# Residual casting solvent in a 10 µm resist film: two cells against the full series

How much casting solvent remains in a film after a bake of duration $t$? For a film on an impermeable substrate the answer is a sum of exponentials. Two coupled cells already show how such a sum arises, and they can be solved by hand.

## Premises and conventions

- The film has fixed thickness $h$. The coordinate $z$ runs from the substrate, $z=0$, to the free surface, $z=h$.
- The solvent has concentration $c(z,t)$ and a constant diffusion coefficient $D$. Its flux towards the surface is $-D\,\partial c/\partial z$.
- No solvent enters the substrate: $\partial c/\partial z=0$ at $z=0$.
- The surface concentration is zero: $c=0$ at $z=h$ for $t>0$.
- At $t=0$ the concentration is uniform, $c=c_0$.

$M(t)$ is the solvent mass per unit area in the film, and $M_0$ is its initial value. The dimensionless time is $\tau=Dt/h^2$.

The numbers describe a model of propylene glycol methyl ether acetate (PGMEA) in a novolac film with $h=$ 10 µm and an assumed $D=$ 0.1 µm²/s. The diffusion time is then $h^2/D=$ 1000 s. All times in seconds below rest on this assumed $D$ and belong to the model.

## Two cells

Cut the film into two cells of thickness $a=h/2$, with concentration $c_1$ at the substrate and $c_2$ at the surface. Each concentration is assigned to the centre of its cell.

The centres are a distance $a$ apart, so the flux from cell 1 to cell 2 is $D(c_1-c_2)/a$. The free surface lies $a/2$ above the centre of cell 2, so the flux out of the film is $Dc_2/(a/2)=2Dc_2/a$. No flux crosses the substrate.

Divide each mass balance by $a$ and set $k=D/a^2=4D/h^2$:

$$
\frac{dc_1}{dt}=-k(c_1-c_2),\qquad
\frac{dc_2}{dt}=k(c_1-c_2)-2kc_2 .
$$

In matrix form this is

$$
\frac{d}{dt}\begin{pmatrix}c_1\\c_2\end{pmatrix}
=-k\begin{pmatrix}1&-1\\-1&3\end{pmatrix}
\begin{pmatrix}c_1\\c_2\end{pmatrix}.
$$

The eigenvalues $\mu$ of the matrix obey $(1-\mu)(3-\mu)-1=0$, which gives

$$
\mu_0=2-\sqrt2,\qquad \mu_1=2+\sqrt2 .
$$

The first row gives the eigenvectors $u=(1,\,1-\mu)$, that is $(1,\sqrt2-1)$ and $(1,-\sqrt2-1)$. They are orthogonal because the matrix is symmetric.

The initial state is $c_0(1,1)$, and the retained fraction is $(c_1+c_2)/(2c_0)$. Projecting the initial state on an eigenvector and then summing over the cells gives that mode the weight

$$
w=\frac{(u_1+u_2)^2}{2(u_1^2+u_2^2)} .
$$

Both modes have $(u_1+u_2)^2=2$. The squared norms are $4-2\sqrt2$ and $4+2\sqrt2$. Hence

$$
\frac{M}{M_0}=\frac{2+\sqrt2}{4}\,e^{-4(2-\sqrt2)\tau}
+\frac{2-\sqrt2}{4}\,e^{-4(2+\sqrt2)\tau}.
$$

The weights add up to 1. The slow mode carries 85.4 % of the solvent and the fast mode 14.6 %.

Now multiply each weight by its decay rate:

$$
\frac{2\pm\sqrt2}{4}\cdot\frac{4D}{h^2}(2\mp\sqrt2)=\frac{2D}{h^2}.
$$

**Both modes contribute the same amount, $2D/h^2$, to the initial fractional loss rate.** This property carries over to the continuous film.

## The continuous film

The diffusion equation is $\partial c/\partial t=D\,\partial^2c/\partial z^2$. Its modes that satisfy both boundary conditions are

$$
\cos\frac{(2n+1)\pi z}{2h},\qquad
\lambda_n=\frac{(2n+1)^2\pi^2D}{4h^2},\qquad n=0,1,2,\dots
$$

where $\lambda_n$ is the decay rate. By the Sturm–Liouville theorem these modes form a complete orthogonal set on $0\le z\le h$.

The expansion coefficient of the uniform start is

$$
\frac{2c_0}{h}\int_0^h\cos\frac{(2n+1)\pi z}{2h}\,dz=\frac{4(-1)^n}{(2n+1)\pi}\,c_0 .
$$

The film average of the mode is $2(-1)^n/[(2n+1)\pi]$. The product of the two, divided by $c_0$, is the weight, so

$$
\boxed{\frac{M(t)}{M_0}=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}
\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4h^2}\right]}
$$

Weight times rate is again $2D/h^2$ for every $n$.

The first two modes compare as follows, with rates in units of $D/h^2$:

| Quantity | Two cells | Continuous film |
|---|---|---|
| Weight, $n=0$ | 0.854 | 0.811 |
| Rate, $n=0$ | 2.34 | 2.47 |
| Weight, $n=1$ | 0.146 | 0.0901 |
| Rate, $n=1$ | 13.7 | 22.2 |

## From two cells to many

With $N$ cells of thickness $h/N$, the balances inside the film read $dc_j/dt=k(c_{j-1}-2c_j+c_{j+1})$, where $k=N^2D/h^2$. The two boundaries can be written with fictitious cells: $c_0^{\rm f}=c_1$ at the substrate and $c_{N+1}^{\rm f}=-c_N$ at the surface. The second choice reproduces the outflow $2kc_N$.

The modes are $\cos[(j-\tfrac12)\theta_n]$ with $\theta_n=(2n+1)\pi/(2N)$ and $n=0,\dots,N-1$. Inserting them gives the rates. Their sum over $j$ is $(-1)^n/[2\sin(\theta_n/2)]$ and their squared norm is $N/2$, which gives the weights:

$$
\lambda_n^{(N)}=\frac{4N^2D}{h^2}\sin^2\frac{(2n+1)\pi}{4N},\qquad
w_n^{(N)}=\frac{1}{2N^2\sin^2\frac{(2n+1)\pi}{4N}} .
$$

For $N=1$ this is a single exponential. $N=2$ is therefore the smallest chain with a sum of modes, and it returns the two-cell result above.

For every $N$ the product is $w_n^{(N)}\lambda_n^{(N)}=2D/h^2$. As $N\to\infty$ at fixed $n$, the sine may be replaced by its argument, and each term becomes the corresponding term of the boxed series. The sum follows its terms, because $\sin x\ge 2x/\pi$ on $0\le x\le\pi/2$ gives $w_n^{(N)}\le 2/(2n+1)^2$, a summable bound independent of $N$.

## Early loss: why a square root appears

Since each mode contributes $2D/h^2$, the loss rate of the continuous film per unit $\tau$ is

$$
-\frac{d}{d\tau}\frac{M}{M_0}=2\sum_{n=0}^{\infty}e^{-(2n+1)^2\pi^2\tau/4},\qquad \tau>0 .
$$

Poisson's summation formula turns this into

$$
-\frac{d}{d\tau}\frac{M}{M_0}=\frac{1}{\sqrt{\pi\tau}}
\left[1+2\sum_{m=1}^{\infty}(-1)^m e^{-m^2/\tau}\right].
$$

The terms of the last sum alternate in sign and decrease in size, so the bracket lies between $1-2e^{-1/\tau}$ and 1. Integrating from 0 to $\tau$ gives

$$
2\sqrt{\frac{\tau}{\pi}}\left(1-2e^{-1/\tau}\right)
<1-\frac{M}{M_0}<2\sqrt{\frac{\tau}{\pi}} .
$$

For $Dt\ll h^2$ the lost fraction is therefore

$$
1-\frac{M}{M_0}\simeq 2\left(\frac{Dt}{\pi h^2}\right)^{1/2}.
$$

At $t=$ 100 s the bound on the relative error of this law is 0.0091 %. At $t=$ 300 s it is 7.1 %.

A chain of $N$ cells has $N$ modes, so its loss rate per unit $\tau$ starts at the finite value $2N$. Its lost fraction cannot exceed $2N\tau$. This line lies below $2\sqrt{\tau/\pi}$ as long as

$$
t<\frac{h^2}{\pi N^2D} .
$$

In the model film this time is 79.6 s for two cells and 3.18 s for ten. **To reproduce the square-root loss at time $t$, this chain of $N$ equal cells thus needs a cell thickness $h/N$ below $\sqrt{\pi Dt}$.** This condition is necessary; the derivation does not show that it is sufficient.

How soon does a chain of cells follow the square-root loss? The plot shows the lost fraction against bake time for two cells, ten cells, the series (summed from $n=0$ to $n=30$) and the square-root law, with $h=$ 10 µm and $D=$ 0.1 µm²/s held fixed. Both chains start below the series; the ten cells have almost reached it by 30 s, whereas the two cells come close only when the series is already leaving the square-root law.

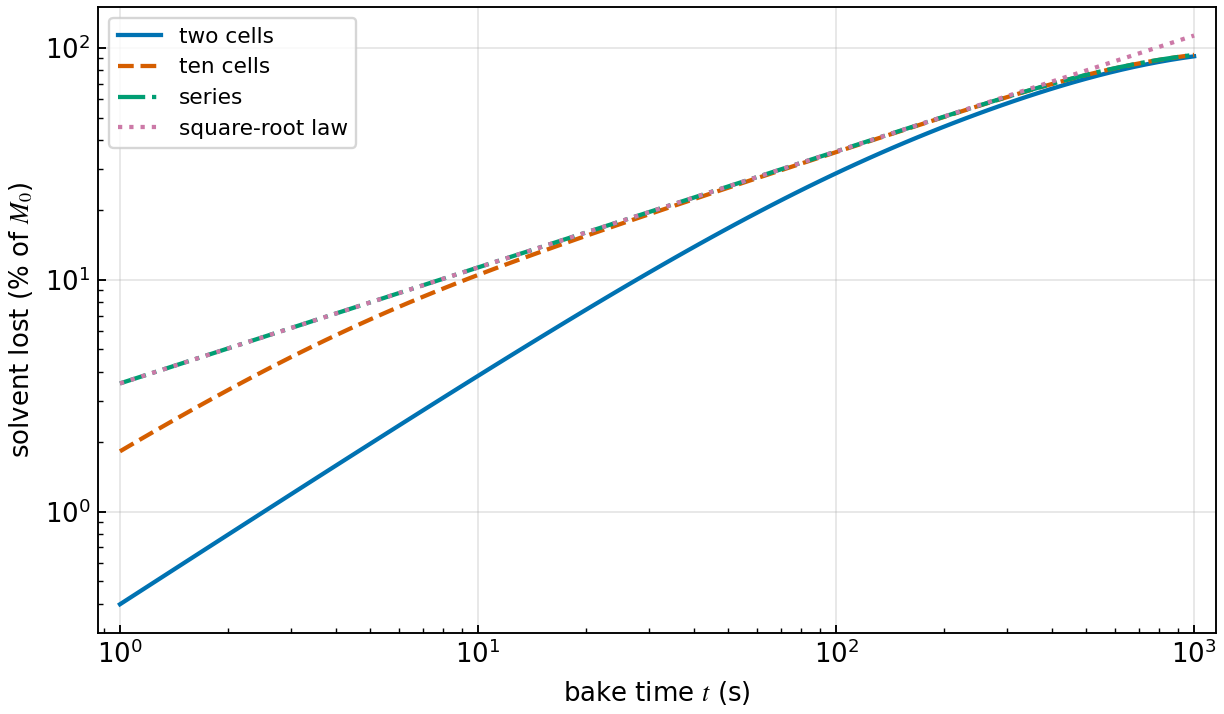

## Numbers for the model film

The table gives the retained solvent in per cent of $M_0$. The series is summed from $n=0$ to $n=30$. The last column is $100\,(1-2\sqrt{\tau/\pi})$.

| $t$ (s) | $\tau$ | Two cells | Ten cells | Series | Square-root law |
|---|---|---|---|---|---|
| 30 | 0.030 | 89.3 | 80.9 | 80.5 | 80.5 |
| 100 | 0.10 | 71.3 | 64.5 | 64.3 | 64.3 |
| 300 | 0.30 | 42.5 | 38.8 | 38.7 | 38.2 |
| 600 | 0.60 | 20.9 | 18.5 | 18.4 | 12.6 |

At all four times the two cells retain more solvent than the ten cells, and the ten cells retain more than the continuous film.

## One number for the whole curve

The area under the retention curve, $T=\int_0^\infty (M/M_0)\,dt$, is the mean time a solvent molecule stays in the film. It can be found without the modes.

Let $T_j=\int_0^\infty (c_j/c_0)\,dt$. All solvent that starts in cells 1 to $j$ must eventually cross the upper face of cell $j$. Hence $k(T_j-T_{j+1})=j$ for $j<N$, and $2kT_N=N$ at the surface. Solving from the top down and averaging over the cells gives

$$
T^{(N)}=\frac{1}{k}\left[\frac N2+\frac{(N-1)(2N-1)}{6}\right]
=\frac{h^2}{D}\left(\frac13+\frac{1}{6N^2}\right).
$$

The continuous film has $T=h^2/(3D)=$ 333 s. Two cells give $3h^2/(8D)=$ 375 s, larger by the factor $9/8$.

## Bake time for a residual target

At late times the slowest mode dominates. Keeping the $n=0$ term and solving for the time at which a fraction $p$ remains gives

$$
t_p=\frac{4h^2}{\pi^2D}\ln\frac{8}{\pi^2p} .
$$

For $p=$ 1 % the model film needs 1780 s. The slow mode of the two-cell model gives

$$
t_p^{(2)}=\frac{h^2}{4(2-\sqrt2)D}\ln\frac{2+\sqrt2}{4p},
$$

which is 1900 s. Both times scale as $h^2/D$: at the same $D$ and the same target, doubling the film thickness multiplies the required bake time by four.